**Exercise.** A memory cell uses a 200 nm BaTiO₃ film under a 10 µm × 10 µm electrode. It must be 90 % switched within 50 ns, and its driver can supply at most 2 mA. Reversed domains spread sideways from $N$ seeds per µm², present from the start, and from new domains born at random in unswitched areas.

Two recipes are on offer. Recipe A leaves the births at the rate shown in (a); recipe B suppresses them completely. Wall speed is the same in both. In either recipe, the seed density obtained may miss its target by a factor of up to 1.65, upwards or downwards.

1. Which recipe do you choose, and what target density do you order?
2. Explain how the births move each end of the permitted range of $N$.

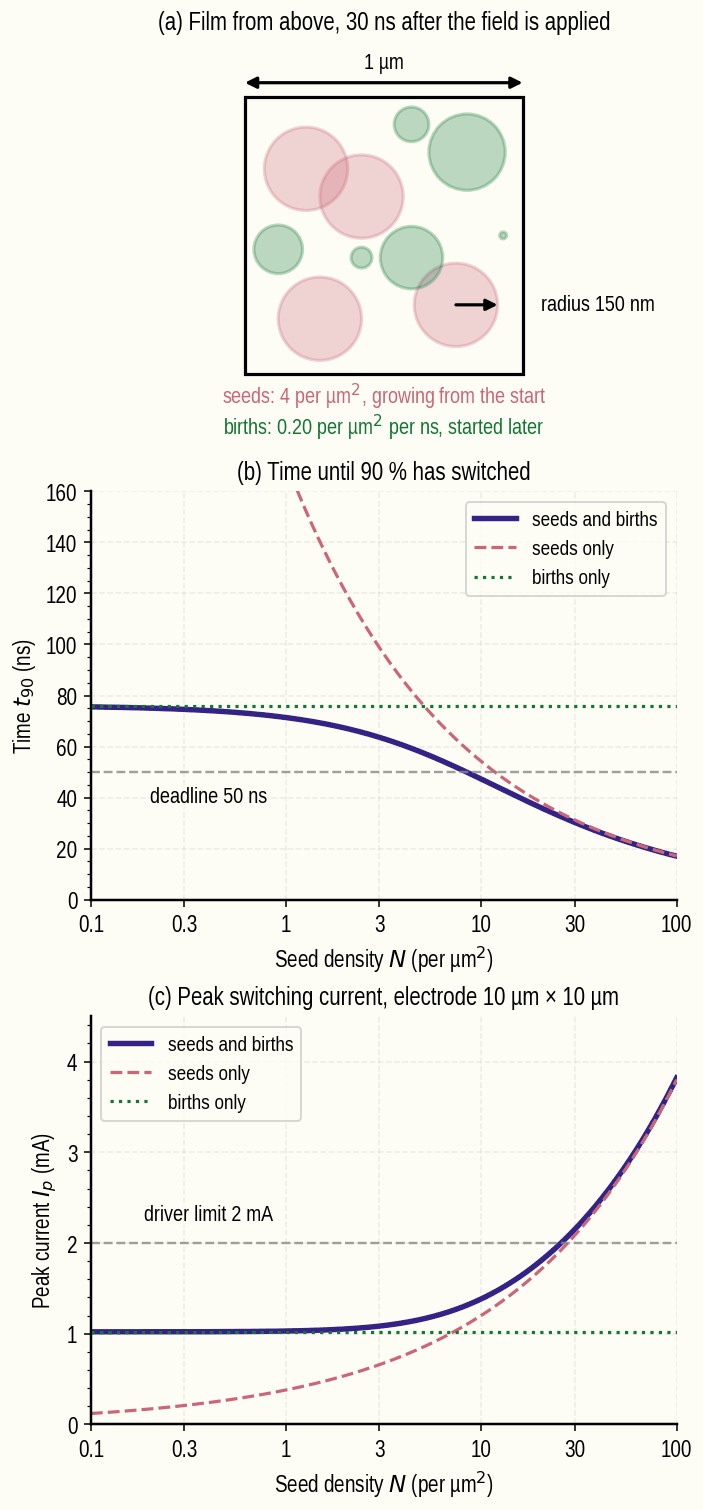

**Solution.**

**1.** The deadline in (b) sets the lowest permitted density, and the driver limit in (c) sets the highest. Recipe A follows the solid curves, recipe B the dashed salmon ones.

| Recipe | Lowest $N$ (µm⁻²) | Highest $N$ (µm⁻²) |
|---|---|---|
| A | 8.5 | 26 |
| B | 12 | 28 |

The target must lie at least a factor 1.65 inside both ends.

- A: above $8.5\times1.65=14.0$ and below $26/1.65=15.8$.
- B: above $12\times1.65=19.8$ and below $28/1.65=17.0$, which is impossible.

Choose recipe A and order 15 seeds per µm². The density obtained then lies between 9.1 and 24.8, inside the range. The recipe with uncontrolled random births is the one that tolerates the poorer control of seeds.

**2.** Births need time to matter: in (a), every green disc is smaller than the red ones because it started later. For walls of constant speed $v$ and randomly placed nuclei, the unswitched fraction at time $t$ is $e^{-A}$, with

$$A=\pi v^2t^2\left(N+\frac{Jt}{3}\right),$$

where $J$ is the birth rate. Up to time $t$, the births therefore do the work of $Jt/3$ extra seeds. At the deadline this is $0.20\times50/3=3.3$ per µm², which accounts for the horizontal gap between the solid and dashed curves along the 50 ns line. The lower end falls by almost 30 %.

The upper end is decided much earlier. With seeds alone, the current peaks when $A=1/2$. For $N=28$ per µm² and $v=5$ nm/ns, that is

$$t=\frac{1}{v\sqrt{2\pi N}}\approx15\ \text{ns}.$$

By then only about $0.20\times15=3$ domains per µm² have been born, all smaller than the 28 seeded ones. They raise the peak slightly, so the upper end falls by only about 7 %. The ratio between the ends, which is what a multiplicative error tests, grows from 2.3 to 3.1.

The wall speed and birth rate are rough model values; for a real film, both must be measured before the target is fixed.